# Appendix: The $r_s$ scaling of the jellium Hamiltonian

## Model, conventions and statement

Jellium consists of $N$ nonrelativistic electrons of mass $m$ in a cube of side $L$ and volume $V=L^d$, in $d=3$, 2 or 1 dimensions, together with a rigid, uniform positive background that makes the system neutral. The density is $n=N/V$. The electrons occupy one parabolic band, the two spin states are equally populated, and there is no magnetic field. The charges lie in a medium of constant relative permittivity $\kappa$. With $q_e$ the elementary charge in SI units, we abbreviate $e^2=q_e^2/(4\pi\varepsilon_0\kappa)$ and write the pair interaction as

$$
v(r)=\frac{e^2}{\sqrt{r^2+b^2}} . \tag{A1}
$$

For $d=3$ and $d=2$ we set $b=0$, which is the Coulomb law. For $d=1$ the integral of $1/|r|$ diverges at the origin and would make the background energy infinite, so we keep a length $b>0$ that represents the width of the wire.

The Bohr radius and the Rydberg energy of the medium are

$$
a_B=\frac{\hbar^2}{me^2},\qquad \mathrm{Ry}=\frac{\hbar^2}{2ma_B^2}=\frac{e^2}{2a_B}. \tag{A2}
$$

Let $r_0$ be the radius of the $d$-dimensional ball that contains one electron on average, and let $r_s$ be this radius in units of $a_B$:

$$
n\,\omega_d\,r_0^d=1,\qquad r_s=\frac{r_0}{a_B}. \tag{A3}
$$

Here $\omega_3=4\pi/3$, $\omega_2=\pi$ and $\omega_1=2$ are the volumes of the unit balls. It follows that

$$
L=\ell\,r_s a_B,\qquad \ell=(\omega_dN)^{1/d}, \tag{A4}
$$

so the side of the cube in units of $r_0$ is fixed by $N$. We also define $\beta=b/r_0$, which vanishes for $d=3$ and $d=2$.

The result to be derived has two parts. First, the Hamiltonian takes the form

$$
H=\frac{\mathrm{Ry}}{r_s^2}\,\bigl(K+r_sU\bigr), \tag{A5}
$$

where the dimensionless kinetic operator $K$ and interaction operator $U$ are fixed by $d$, $N$, $\beta$ and the boundary conditions. Second, for $N\to\infty$ the Fermi wave number of the noninteracting gas obeys

$$
k_Fa_B=\frac{1}{\alpha r_s},\qquad
\alpha=\left(\frac{4}{9\pi}\right)^{1/3},\quad \frac{1}{\sqrt2},\quad \frac{4}{\pi}\qquad (d=3,\,2,\,1). \tag{A6}
$$

The three values of $\alpha$ are 0.521, 0.707 and 1.27.

## First derivation: dilation of the coordinates

### The operator identity

Take hard walls, so that the antisymmetric wave function $\Psi$ vanishes when any electron reaches the surface of the cube. With spin labels suppressed and all integrals taken over the cube, the Hamiltonian is

$$
H=-\frac{\hbar^2}{2m}\sum_i\nabla_{\mathbf r_i}^2+\sum_{i<j}v(|\mathbf r_i-\mathbf r_j|)
-n\sum_i\int d^dr\,v(|\mathbf r_i-\mathbf r|)
+\frac{n^2}{2}\iint d^dr\,d^dr'\,v(|\mathbf r-\mathbf r'|). \tag{A7}
$$

The last two terms are the attraction of the electrons to the background and the self-energy of the background. Both are finite because $v$ is locally integrable.

Introduce $\mathbf x_i=\mathbf r_i/r_0$ and the function

$$
\Phi(\mathbf x_1,\dots,\mathbf x_N)=r_0^{Nd/2}\,\Psi(r_0\mathbf x_1,\dots,r_0\mathbf x_N).
$$

The prefactor compensates the Jacobian, so the map $\Psi\mapsto\Phi$ is unitary. It preserves antisymmetry and the wall condition. By (A4) it carries the cube of side $L$ into the cube of side $\ell$, so systems of equal $N$ and different density are mapped onto one Hilbert space.

Three substitutions transform (A7). The chain rule gives $\nabla_{\mathbf r}^2=r_0^{-2}\nabla_{\mathbf x}^2$, and with (A2)

$$
\frac{\hbar^2}{2m}\nabla_{\mathbf r}^2=\frac{\mathrm{Ry}}{r_s^2}\nabla_{\mathbf x}^2 .
$$

Since $e^2/r_0=2\,\mathrm{Ry}/r_s$, the interaction becomes

$$
v(r_0x)=\frac{\mathrm{Ry}}{r_s}\,u(x),\qquad u(x)=\frac{2}{\sqrt{x^2+\beta^2}} .
$$

Finally, (A3) turns each element of background charge into $n\,d^dr=d^dx/\omega_d$, which contains no density. All three potential terms therefore carry the same factor $\mathrm{Ry}/r_s$. Extracting $\mathrm{Ry}/r_s^2$ from the whole Hamiltonian gives (A5) with

$$
K=-\sum_i\nabla_{\mathbf x_i}^2,
$$

$$
U=\sum_{i<j}u(|\mathbf x_i-\mathbf x_j|)-\frac{1}{\omega_d}\sum_i\int d^dx\,u(|\mathbf x_i-\mathbf x|)
+\frac{1}{2\omega_d^2}\iint d^dx\,d^dx'\,u(|\mathbf x-\mathbf x'|). \tag{A8}
$$

For $d=3$ and $d=2$ the pair term is $\sum_{i<j}2/|\mathbf x_i-\mathbf x_j|$.

A unitary map preserves the spectrum. If $\lambda(r_s)$ is the lowest eigenvalue of $K+r_sU$, the ground-state energy is $E=\mathrm{Ry}\,\lambda(r_s)/r_s^2$, and the same relation holds for each excited level. At given $N$ and $\beta$, the mass, the permittivity and the density thus enter $E/(N\,\mathrm{Ry})$ through $r_s$ alone.

### The Fermi wave number

The one-particle eigenfunctions of $K$ are products of factors $\sin(\pi j_ax_a/\ell)$, one for each Cartesian direction $a$, with positive integers $j_a$. Their eigenvalues are $\pi^2|\mathbf j|^2/\ell^2$. Filling the levels up to the scaled wave number $k_Fr_0$ occupies the points $\mathbf j$ in the positive sector of a ball of radius $k_Fr_0\ell/\pi$. This sector is a fraction $2^{-d}$ of the ball. For $N\to\infty$ the number of lattice points is asymptotic to the volume, and with two spin states

$$
N=2\cdot2^{-d}\,\omega_d\left(\frac{k_Fr_0\ell}{\pi}\right)^d .
$$

Because $\ell^d=\omega_dN$, the particle number cancels:

$$
k_Fr_0=\frac1\alpha,\qquad \alpha=\frac{(2\omega_d^2)^{1/d}}{2\pi}. \tag{A9}
$$

Inserting the three values of $\omega_d$ and $r_0=r_sa_B$ gives (A6). The mean squared radius over the sector is $d/(d+2)$ times the squared outer radius. The lowest eigenvalue $\lambda_0$ of $K$ therefore satisfies $\lambda_0/N\to d/[(d+2)\alpha^2]$.

### High density as weak coupling

In (A8) the pair term and the background self-energy are positive, and the background potential is bounded. Hence $U\ge-CN$ with a constant $C$ independent of $r_s$. A ground state of $K$ is bounded and $u$ is locally integrable, so the expectation value $\langle U\rangle_0$ in that state is finite. The variational principle then gives

$$
\lambda_0-CNr_s\le\lambda(r_s)\le\lambda_0+r_s\langle U\rangle_0 . \tag{A10}
$$

At fixed $N$ and $\beta$, the ratio of the interacting to the free ground-state energy tends to 1 as $r_s\to0$.

For $d=3$ the constant can be chosen independent of $N$. Spread each electron uniformly over a ball of unit radius centred on $\mathbf x_i$. By Newton's shell theorem the potential of this ball is $2/x$ outside and $3-x^2$ inside. It nowhere exceeds the point-charge potential, since $2/x-3+x^2=(1-x)^2(2+x)/x$. Spreading therefore does not increase the repulsion of any pair, and it weakens the attraction of each electron to the background by at most

$$
\frac{3}{4\pi}\int_0^1\left(\frac2x-3+x^2\right)4\pi x^2\,dx=\frac35 .
$$

The total electrostatic energy of the balls and the background is nonnegative, because the Coulomb kernel has a positive Fourier transform. That total includes for each ball a self-energy absent from $U$,

$$
\frac12\cdot\frac{3}{4\pi}\int_0^1(3-x^2)\,4\pi x^2\,dx=\frac65 .
$$

Subtracting both contributions gives $U\ge-9N/5$, so (A10) holds with $C=9/5$ in three dimensions.

## Second derivation: matrix elements between plane waves

### Cancellation of the background

Now impose periodic boundary conditions. The orbitals are $V^{-1/2}\exp(i\mathbf k\cdot\mathbf r)$ with $\mathbf k=2\pi\mathbf j/L$, where the components of $\mathbf j$ run over all integers. Distinct electrons and the background interact through the periodic kernel $V^{-1}\sum_{\mathbf q}\tilde v(q)\exp(i\mathbf q\cdot\mathbf r)$, where $\tilde v$ is the Fourier transform of $v$.

To make $\tilde v(0)$ finite, first multiply $v$ by $\exp(-\mu r)$ with $\mu>0$. A uniform background has no Fourier component at $\mathbf q\ne0$. The electron–electron, electron–background and background–background terms at $\mathbf q=0$ add up to

$$
\frac{\tilde v(0)}{V}\left[\frac{N(N-1)}{2}-N^2+\frac{N^2}{2}\right]=-\frac{N\tilde v(0)}{2V}.
$$

Per electron this vanishes when $V\to\infty$ at fixed $n$ and $\mu$. We accordingly define periodic jellium by deleting the $\mathbf q=0$ term and letting $\mu\to0$ in the remaining terms.

The screened transforms are $4\pi e^2/(q^2+\mu^2)$ for $d=3$ and $2\pi e^2/\sqrt{q^2+\mu^2}$ for $d=2$. For $d=1$ the transform of (A1) is an integral representation of the modified Bessel function $K_0$. At $q\neq0$ and $\mu\to0$ we thus have

$$
\tilde v(q)=\frac{4\pi e^2}{q^2},\quad\frac{2\pi e^2}{q},\quad 2e^2K_0(qb)\qquad(d=3,\,2,\,1). \tag{A11}
$$

In terms of fermion operators for wave vector $\mathbf k$ and spin $\sigma$,

$$
H=\sum_{\mathbf k\sigma}\frac{\hbar^2k^2}{2m}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+\frac{1}{2V}\sum_{\mathbf q\ne0}\sum_{\mathbf k\mathbf k'\sigma\sigma'}\tilde v(q)\,
c^\dagger_{\mathbf k+\mathbf q,\sigma}c^\dagger_{\mathbf k'-\mathbf q,\sigma'}c_{\mathbf k'\sigma'}c_{\mathbf k\sigma}. \tag{A12}
$$

### Separation of the density dependence

Label the operators by the integer vectors $\mathbf j$ and write $\mathbf q=2\pi\mathbf p/L$. The anticommutation relations contain Kronecker symbols of these integers and no length. The matrix of any product of such operators between occupation-number states is therefore independent of $L$, and the density dependence of (A12) lies in its coefficients.

By (A2) and (A4) the kinetic coefficient is

$$
\frac{\hbar^2k^2}{2m}=\frac{\mathrm{Ry}}{r_s^2}\left(\frac{2\pi}{\ell}\right)^2|\mathbf j|^2 .
$$

For the interaction, (A11) gives $\tilde v(q)/V=(e^2/L)\,w_d(p)$ in each dimension, with $p=|\mathbf p|$ and

$$
w_3=\frac{1}{\pi p^2},\qquad w_2=\frac1p,\qquad w_1=2K_0\!\left(\frac{2\pi p\beta}{\ell}\right).
$$

In three dimensions, for example, the factor $L^2$ from $1/q^2$ combines with $L^{-3}$ from the volume to leave $1/L$. Since $e^2/(2L)=\mathrm{Ry}/(\ell r_s)$, the Hamiltonian is again of the form (A5), now with

$$
K=\left(\frac{2\pi}{\ell}\right)^2\sum_{\mathbf j\sigma}|\mathbf j|^2c^\dagger_{\mathbf j\sigma}c_{\mathbf j\sigma},\qquad
U=\frac1\ell\sum_{\mathbf p\ne0}\sum_{\mathbf j\mathbf j'\sigma\sigma'}w_d(p)\,
c^\dagger_{\mathbf j+\mathbf p,\sigma}c^\dagger_{\mathbf j'-\mathbf p,\sigma'}c_{\mathbf j'\sigma'}c_{\mathbf j\sigma}. \tag{A13}
$$

Every matrix element of these two operators is a pure number fixed by $d$, $N$ and $\beta$.

### The Fermi sea

Each plane wave occupies a volume $(2\pi/L)^d$ of wave-vector space. Filling the ball $k\le k_F$ with both spins gives, for $N\to\infty$,

$$
n=\frac{k_F^3}{3\pi^2},\quad\frac{k_F^2}{2\pi},\quad\frac{2k_F}{\pi}\qquad(d=3,\,2,\,1).
$$

By (A3) these densities equal $3/(4\pi r_0^3)$, $1/(\pi r_0^2)$ and $1/(2r_0)$. Hence $(k_Fr_0)^3=9\pi/4$, $(k_Fr_0)^2=2$ and $k_Fr_0=\pi/4$ respectively, which is (A6). Averaging $\hbar^2k^2/2m$ over the ball gives the kinetic energy $T$:

$$
\frac TN=\frac{d}{d+2}\,\frac{\mathrm{Ry}}{\alpha^2r_s^2}. \tag{A14}
$$

### The first-order interaction energy

Choose $N$ to fill closed shells, so that the Fermi sea is a nondegenerate ground state of $K$. In the expectation value of the interaction, the two created electrons must refill the two emptied orbitals. The direct pairing requires $\mathbf q=0$ and is absent. The exchange pairing has $\mathbf k'=\mathbf k+\mathbf q$ and $\sigma'=\sigma$, and anticommutation gives it a minus sign. Summing over spin and replacing the sums by integrals yields

$$
\frac{E_x}{V}=-\int\frac{d^dq}{(2\pi)^{2d}}\,\tilde v(q)\,S_d(q),
$$

where $S_d$ is the overlap volume of two Fermi balls whose centres are a distance $q$ apart. The overlap consists of two equal caps and vanishes for $q>2k_F$. With $y=q/(2k_F)$,

$$
S_3=\frac{4\pi k_F^3}{3}\left(1-\frac{3y}{2}+\frac{y^3}{2}\right),\qquad
S_2=2k_F^2\left(\arccos y-y\sqrt{1-y^2}\right).
$$

In both dimensions the radial measure cancels the power of $q$ in $\tilde v$. The two brackets integrate over $0\le y\le1$ to $3/8$ and $2/3$. Thus $E_x/V=-e^2k_F^4/(4\pi^3)$ for $d=3$ and $E_x/V=-2e^2k_F^3/(3\pi^2)$ for $d=2$. Dividing by $n$ and using $e^2k_F=2\,\mathrm{Ry}/(\alpha r_s)$ gives

$$
\frac{E_x}{N}=-\frac{3}{2\pi\alpha}\frac{\mathrm{Ry}}{r_s}\quad(d=3),\qquad
\frac{E_x}{N}=-\frac{8}{3\pi\alpha}\frac{\mathrm{Ry}}{r_s}\quad(d=2). \tag{A15}
$$

The ratio to the kinetic energy is

$$
\frac{|E_x|}{T}=\frac{5\alpha}{2\pi}\,r_s\quad(d=3),\qquad
\frac{|E_x|}{T}=\frac{16\alpha}{3\pi}\,r_s\quad(d=2), \tag{A16}
$$

with coefficients 0.415 and 1.20. Compression increases both $|E_x|$ and $T$, but their ratio falls in proportion to $r_s$.

## The coupling in model systems

Consider two model metals with a body-centred cubic lattice and one conduction electron per atom. We assume the free-electron mass $m_e$, $\kappa=1$, and lattice constants $a$ of 0.35 nm and 0.50 nm. The cubic cell holds two atoms, so $n=2/a^3$ and

$$
r_s=\left(\frac{3}{8\pi}\right)^{1/3}\frac{a}{a_B}.
$$

For a model doped semiconductor we assume a mass of 0.3 $m_e$, a relative permittivity of 12 and a density of 1.0 × 10²⁰ cm$^{-3}$. For a model two-dimensional channel we assume a mass of 0.5 $m_e$, a uniform surrounding medium of relative permittivity 5 and a sheet density of 1.0 × 10¹³ cm$^{-2}$. Equations (A2), (A3), (A6) and (A16) give the following values for these models.

| Model | $d$ | $a_B$ (nm) | Ry (eV) | $r_s$ | $k_F$ (nm$^{-1}$) | $\lvert E_x\rvert/T$ |
|---|---|---|---|---|---|---|
| Metal, $a$ = 0.35 nm | 3 | 0.0529 | 13.6 | 3.26 | 11.1 | 1.35 |
| Metal, $a$ = 0.50 nm | 3 | 0.0529 | 13.6 | 4.65 | 7.80 | 1.93 |
| Doped semiconductor | 3 | 2.12 | 0.0283 | 0.631 | 1.44 | 0.262 |
| Channel | 2 | 0.529 | 0.272 | 3.37 | 0.793 | 4.05 |

The model semiconductor has a lower electron density than either model metal, yet a smaller $r_s$, because its Bohr radius is larger. High density in the sense of (A5) means $na_B^d\gg1$.

## What each route assumes

**Shared premises.** Both routes use a kinetic energy quadratic in momentum, a constant permittivity and a rigid neutralising background. Both use the fact that (A1) is homogeneous of degree $-1$ in $r$ and $b$ together. For $d=3$ and $d=2$ this leaves $r_s$ as the single coupling constant. For a wire of fixed width, $\beta=b/(r_sa_B)$ changes with density, so the energy in Rydbergs depends on both $r_s$ and $b/a_B$. Neither route restricts the size of $r_s$ in obtaining (A5). The values of $\alpha$ require $N\to\infty$ and two equally filled spin states. With $\nu$ equally filled species, the same counting replaces $2\omega_d^2$ by $\nu\omega_d^2$ in (A9).

**The dilation.** The first route assumes a finite container whose shape is kept fixed as the density changes. It keeps the background terms explicitly and needs neither translation invariance nor screening. The cubic shape serves to list the free levels, while the operator identity holds for any bounded region of fixed shape. The weak-coupling limit in (A10) is taken at fixed $N$ and $\beta$. The size-independent constant $C=9/5$ rests on the shell theorem and hence on $d=3$.

**The plane-wave expansion.** The second route assumes periodic boundaries and translation invariance. It removes the background by deleting the $\mathbf q=0$ term, a definition based on taking $V\to\infty$ before $\mu\to0$. The energies (A14) and (A15) further assume closed shells and the replacement of sums by integrals. Their sum is the expectation value of $H$ in the Fermi sea. It is therefore an upper bound on the ground-state energy per electron at every $r_s$, with no assumption that a perturbation series converges.

**Combining the routes.** At finite $N$ the operators (A8) and (A13) differ: the lowest one-particle eigenvalue of $K$ is $d\pi^2/\ell^2$ with hard walls and zero with periodic boundaries. To obtain one function of $r_s$ for the bulk gas, we add the premise that $E/N$ has a limit as $N\to\infty$ at fixed density and that this limit is the same for both boundary conditions. For $d=3$ the lower bound of the first route and the upper bound of the second then give

$$
\frac{3}{5\alpha^2r_s^2}-\frac{9}{5r_s}\;\le\;\frac{E}{N\,\mathrm{Ry}}\;\le\;\frac{3}{5\alpha^2r_s^2}-\frac{3}{2\pi\alpha r_s}. \tag{A17}
$$

The kinetic coefficient is 2.21 and the exchange coefficient is 0.916. Dividing by (A14) shows that the interaction lowers the energy by a fraction of $T$ between $5\alpha r_s/(2\pi)$ and $3\alpha^2r_s$, that is, between 0.415 $r_s$ and 0.815 $r_s$. This fraction vanishes linearly as $r_s\to0$, so the high-density limit of the bulk gas is its weak-coupling limit.

The plot below shows the two bounds (A17) for $d=3$, divided by the free kinetic energy (A14), against $r_s$ on a logarithmic axis; the ratio $E/T$ of the bulk gas lies between the curves, which both approach the free value 1 as $r_s\to0$. For the model semiconductor, at $r_s$ = 0.631, they confine $E/T$ to the range from 0.49 to 0.74. Beyond $r_s$ = 2.41 even the upper bound is negative, so in the denser model metal, at $r_s$ = 3.26, the interaction lowers the energy by more than $T$.

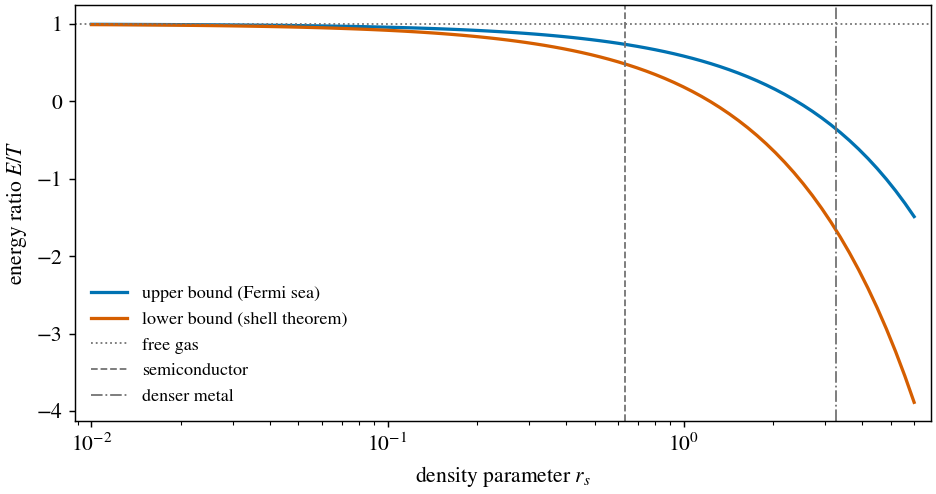

